\section*{Why does injecting silicon interstitials speed up the gettering of zinc?}

\subsection*{Question}

I am modelling the removal of zinc from a silicon wafer at 1000~$^\circ$C. In my model the metal moves as an interstitial $M_i$, sits still as a substitutional atom $M_s$, and changes between the two by the kick-out reaction
\begin{equation}
M_i \rightleftharpoons M_s + I ,
\label{eq:reaction}
\end{equation}
where $I$ is a silicon self-interstitial. One face of the wafer carries a getter layer that takes up every zinc interstitial that reaches it. A source holds the self-interstitial concentration at $S$ times its equilibrium value.

How does the removal rate depend on $S$? Does it grow in proportion to $S$, and if so, up to what point? I would like to see the effective diffusivity derived in two ways that do not lean on each other.

\subsection*{Answer}

Injection drives reaction \eqref{eq:reaction} to the left, which turns immobile zinc into mobile zinc. Let $D_i$ be the diffusivity of $M_i$, and let $R=C_s^{\rm eq}/C_i^{\rm eq}$ be the ratio of substitutional to interstitial metal at $S=1$. The result is
\begin{equation}
D_{\rm eff}=\frac{D_i}{1+R/S}=D_i\,\frac{S}{S+R}.
\label{eq:result}
\end{equation}
For $S\ll R$ this becomes $D_iS/R$, and diffusion-limited gettering speeds up in proportion to $S$. For $S\gg R$ it levels off at $D_i$.

\textbf{Conventions.} $C_i$, $C_s$ and $C_I$ are the concentrations of $M_i$, $M_s$ and $I$, and $C=C_i+C_s$ is the total metal concentration. The supersaturation is $S=C_I/C_I^{\rm eq}$, so $S=1$ means equilibrium. The wafer fills $0<x<W$, with the getter at $x=0$ and a face that passes no metal at $x=W$. Both $S$ and $R$ are uniform in space and constant in time, and no electric field acts on the metal.

\subsection*{Derivation 1: mass action and conservation}

For dilute species in local equilibrium, the law of mass action for \eqref{eq:reaction} reads
\begin{equation}
\frac{C_s C_I}{C_i}=K .
\end{equation}
The constant $K$ follows from the equilibrium state, where $C_I=C_I^{\rm eq}$ and $C_s/C_i=R$. Hence $K=R\,C_I^{\rm eq}$. Inserting $C_I=S\,C_I^{\rm eq}$ gives
\begin{equation}
\frac{C_s}{C_i}=\frac{R}{S},
\qquad
C=C_i\left(1+\frac{R}{S}\right).
\label{eq:partition}
\end{equation}

Now let $G$ be the net rate per volume at which $M_i$ turns into $M_s$. The two balances are
\begin{equation}
\frac{\partial C_i}{\partial t}=D_i\frac{\partial^2 C_i}{\partial x^2}-G,
\qquad
\frac{\partial C_s}{\partial t}=G .
\end{equation}
Adding them removes $G$, because the reaction changes the state of a metal atom and not the number of metal atoms:
\begin{equation}
\frac{\partial C}{\partial t}=D_i\frac{\partial^2 C_i}{\partial x^2}.
\end{equation}
By \eqref{eq:partition}, $C_i=C/(1+R/S)$. The factor $1+R/S$ does not depend on $x$, so it can be taken outside the derivative:
\begin{equation}
\frac{\partial C}{\partial t}
=\frac{D_i}{1+R/S}\,\frac{\partial^2 C}{\partial x^2}.
\label{eq:diffusion}
\end{equation}
This is a diffusion equation for the total metal, with the diffusivity \eqref{eq:result}.

\textbf{From diffusivity to gettering.} Let the metal start with uniform total concentration $C_0$. The getter imposes $C_i=0$ at $x=0$, hence $C=0$ there by \eqref{eq:partition}, and the closed face imposes $\partial C/\partial x=0$ at $x=W$. The modes that meet both conditions are $\sin(k_nx)$ with $k_n=(2n+1)\pi/(2W)$. Projecting the uniform start on them gives
\begin{equation}
C(x,t)=\sum_{n=0}^{\infty}\frac{4C_0}{(2n+1)\pi}\,
\sin(k_nx)\,e^{-k_n^2D_{\rm eff}t}.
\end{equation}
Integrating over the wafer and dividing by $C_0W$ gives the fraction of metal still present,
\begin{equation}
F(z)=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}
\exp\!\left[-\frac{(2n+1)^2\pi^2}{4}\,z\right],
\qquad z=\frac{D_{\rm eff}t}{W^2}.
\label{eq:retained}
\end{equation}
Time enters through the product $D_{\rm eff}t$. The time needed to reach any chosen retained fraction is therefore proportional to $1/D_{\rm eff}$, and the whole removal curve is compressed in time by the same factor.

\subsection*{Derivation 2: one atom and its mobile clock}

This route follows a single zinc atom and uses neither a concentration profile nor local equilibrium during the removal.

\textbf{The two rates.} While interstitial, the atom becomes substitutional at a rate $a=1/\tau_i$, where $\tau_i$ is the mean length of a mobile episode. While substitutional, it must meet a self-interstitial to be kicked out, so its release rate $b$ is proportional to $C_I$, and $b=S\,b_1$ with $b_1$ the rate at $S=1$. Detailed balance at equilibrium requires $a\,C_i^{\rm eq}=b_1C_s^{\rm eq}$, which gives $b_1=a/R$. Therefore
\begin{equation}
b=\frac{aS}{R}.
\label{eq:rates}
\end{equation}
Injection leaves the mobile episodes unchanged and shortens the mean wait between them to $1/b=R\tau_i/S$.

\textbf{The clock.} Let $u(t)$ be the total time the atom has spent as an interstitial up to time $t$. The atom moves while this clock runs and stands still while it is stopped. Its displacement at time $t$ is thus that of an ordinary diffusing particle with diffusivity $D_i$ after a time $u(t)$:
\begin{equation}
\langle \Delta x^2\rangle = 2D_i\,\langle u(t)\rangle .
\label{eq:msd}
\end{equation}

The probability $p(t)$ of being interstitial obeys $dp/dt=-a\,p+b\,(1-p)$. With $p(0)=p_0$ and $\varphi=b/(a+b)$, its solution is
\begin{equation}
p(t)=\varphi+(p_0-\varphi)\,e^{-(a+b)t}.
\end{equation}
The mean clock reading is the time integral of $p$:
\begin{equation}
\langle u(t)\rangle=\varphi\,t+(p_0-\varphi)\,\frac{1-e^{-(a+b)t}}{a+b}.
\label{eq:clock}
\end{equation}
The second term is at most $1/(a+b)$ in size, which is a fraction $1/(bt)$ of the first. At times long compared with the mean wait $1/b$ for a kick-out, \eqref{eq:msd} becomes $\langle\Delta x^2\rangle\to2D_i\varphi t$, and with \eqref{eq:rates}
\begin{equation}
D_{\rm eff}=D_i\varphi=D_i\,\frac{aS/R}{a+aS/R}=\frac{D_i}{1+R/S}.
\end{equation}
This is \eqref{eq:result} again.

\textbf{The shape of the spreading.} A two-state Markov process with finite, positive rates is ergodic, so $u(t)/t\to\varphi$ with probability one. On an unbounded line the scaled displacement $\Delta x/\sqrt t$ has the characteristic function
\begin{equation}
\left\langle e^{ik\Delta x/\sqrt t}\right\rangle
=\left\langle e^{-k^2D_iu(t)/t}\right\rangle
\to e^{-k^2D_i\varphi}.
\end{equation}
The limit is that of a Gaussian with variance $2D_i\varphi$. The long-time motion is therefore ordinary diffusion, and not merely motion with a matching mean square.

\textbf{The getter, without a diffusion equation for $C$.} Let $u^*$ be the time a permanently interstitial atom would need to reach the getter. The real atom is captured when its clock reads $u^*$. While the clock advances by $u^*$, the atom becomes substitutional $au^*$ times on average, and each stop lasts $1/b$ on average. If $f_0$ is the probability that the atom starts out substitutional, the mean removal time is
\begin{equation}
\bar t=\langle u^*\rangle\left(1+\frac ab\right)+\frac{f_0}{b}.
\label{eq:stops}
\end{equation}
For a permanently interstitial atom starting at $x$, the mean arrival time $m(x)$ obeys $D_im''=-1$ with $m(0)=0$ and $m'(W)=0$. The solution is $m=(Wx-x^2/2)/D_i$, and its average over the wafer is $\langle u^*\rangle=W^2/(3D_i)$. Hence
\begin{equation}
\bar t=\frac{W^2}{3D_i}\left(1+\frac RS\right)+f_0\,\frac{R\tau_i}{S}
=\frac{W^2}{3D_{\rm eff}}+f_0\,\frac{R\tau_i}{S}.
\label{eq:meantime}
\end{equation}
The first term equals the time integral of the retained fraction \eqref{eq:retained}, so the two routes agree on the gettering as well as on the diffusivity. The second term is the wait for the first kick-out, which local equilibrium leaves out. Since $f_0\le1$, its ratio to the first term is at most
\begin{equation}
\frac{3D_i\tau_i}{W^2}\,\frac{R}{S+R}<\frac{3D_i\tau_i}{W^2}.
\label{eq:correction}
\end{equation}

\subsection*{How far does the proportionality go?}

Compare the removal with and without injection. The acceleration is
\begin{equation}
A=\frac{D_{\rm eff}(S)}{D_{\rm eff}(1)}=\frac{S\,(1+R)}{S+R}.
\label{eq:acceleration}
\end{equation}
It is also the factor by which injection raises the mobile share of the zinc, from $1/(1+R)$ to $S/(S+R)$. Relative to the linear law $D_iS/R$, the diffusivity \eqref{eq:result} falls short by the fraction $S/(S+R)$. At $S=R$ half of the zinc is mobile and $D_{\rm eff}=D_i/2$. As $S\to\infty$ the acceleration tends to $1+R$, because no more zinc is left to mobilise.

\textbf{Numbers for a model wafer.} I assume $D_i=$ 1000~$\mu$m$^2$/s, $R=$ 1000 and $\tau_i=$ 0.01~s at 1000~$^\circ$C, and take a thickness $W=$ 300~$\mu$m. The results belong to this model and are not measured properties of zinc in silicon. In the table, $\bar t$ is the first term of \eqref{eq:meantime}.

\begin{center}
\begin{tabular}{rrrr}
$S$ & $D_{\rm eff}$ ($\mu$m$^2$/s) & $\bar t$ (min) & $A$ \\
\hline
1 & 0.999 & 500 & 1 \\
5 & 4.98 & 100 & 4.98 \\
20 & 19.6 & 25.5 & 19.6 \\
100 & 90.9 & 5.50 & 91 \\
1000 & 500 & 1 & 500 \\
\end{tabular}
\end{center}

At $S=$ 20 the shortfall from the linear law is 1.96\%. In the last row $S=R$, and the shortfall is one half.

The full result bends away from the linear law as $S$ approaches $R$. The plot shows both diffusivities against $S$ on logarithmic axes, with $D_i=$ 1000~$\mu$m$^2$/s and $R=$ 1000 held fixed. Far below $S=R$ the two curves nearly coincide, and far above it the full result levels off at $D_i$ while the linear law keeps rising.

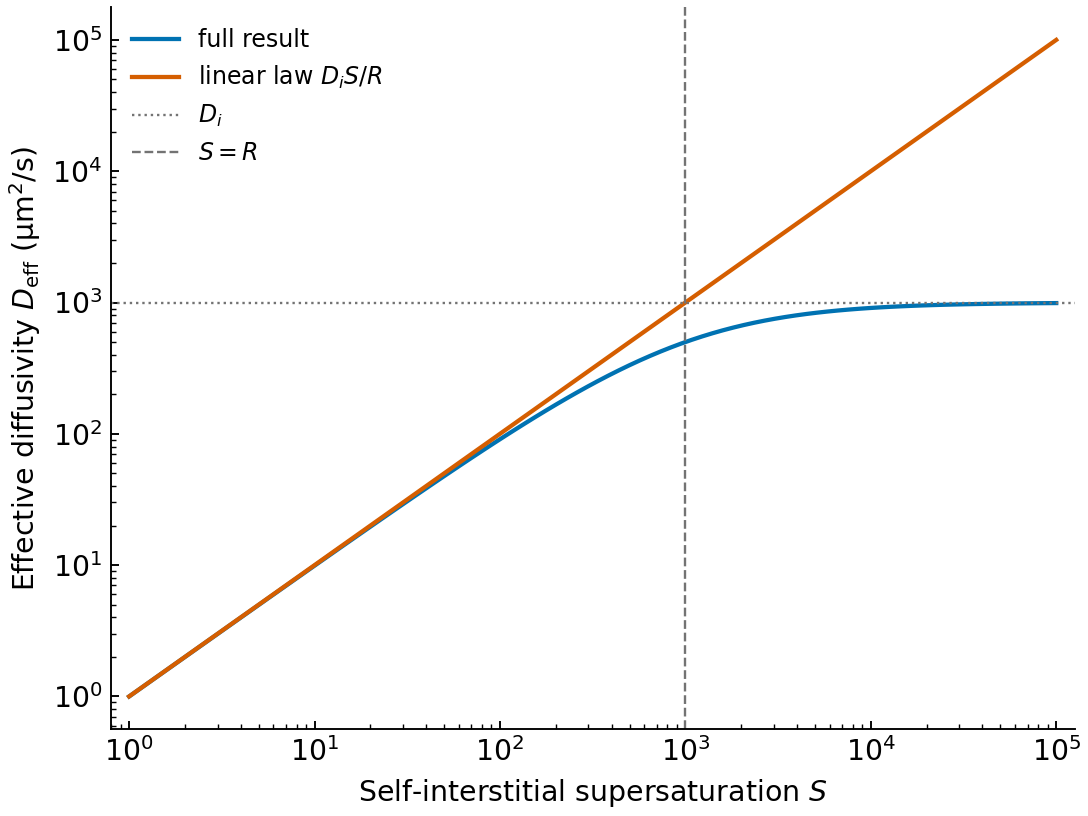

To bring the retained fraction down to 0.1, \eqref{eq:retained} requires $z=$ 0.848. That takes 1270~min at $S=1$ and 64.9~min at $S=$ 20. The ratio of these times is again $A$.

The wait for the first kick-out at $S=$ 20 is 0.500~s on average. By \eqref{eq:correction} it adds at most 0.0327\% to the mean removal time, so for these parameters local equilibrium is a sound premise.

\subsection*{What each route assumes}

\textbf{Both routes} assume the following.
\begin{itemize}
\item The species are dilute, kick-out is the sole exchange path, and substitutional zinc does not move.
\item $R$ is the same everywhere and does not change with $S$.
\item The getter takes up every zinc interstitial that reaches it.
\item $S$ is held fixed and uniform. Each net conversion of $M_s$ to $M_i$ consumes one self-interstitial. If the zinc starts in the proportions \eqref{eq:partition}, complete removal consumes $C_0W\,R/(S+R)$ of them per unit area, and the source must replace these in addition to covering all other losses.
\end{itemize}

\textbf{Derivation 1} adds local equilibrium at every point and time. It needs no exchange rates, since $G$ cancels. The uniformity of $S$ enters where $1+R/S$ is taken outside the derivative. If $S$ varied with $x$, the metal flux would be
\begin{equation}
J=-D_i\frac{\partial}{\partial x}\left(\frac{C}{1+R/S}\right)
=-D_{\rm eff}\frac{\partial C}{\partial x}-C\,\frac{\partial D_{\rm eff}}{\partial x},
\end{equation}
and the second term would drive zinc towards regions of lower $S$. A diffusivity alone would then not describe the removal.

\textbf{Derivation 2} replaces local equilibrium by kinetics. It assumes that each change of state is a single step with a constant rate, that the release rate is proportional to $C_I$, that detailed balance fixes the ratio of the rates, and that the changes of state are independent of the atom's path. The diffusivity then emerges at times long compared with the mean wait $1/b$ for a kick-out. The mean removal time \eqref{eq:meantime} needs no such limit and shows what local equilibrium omits.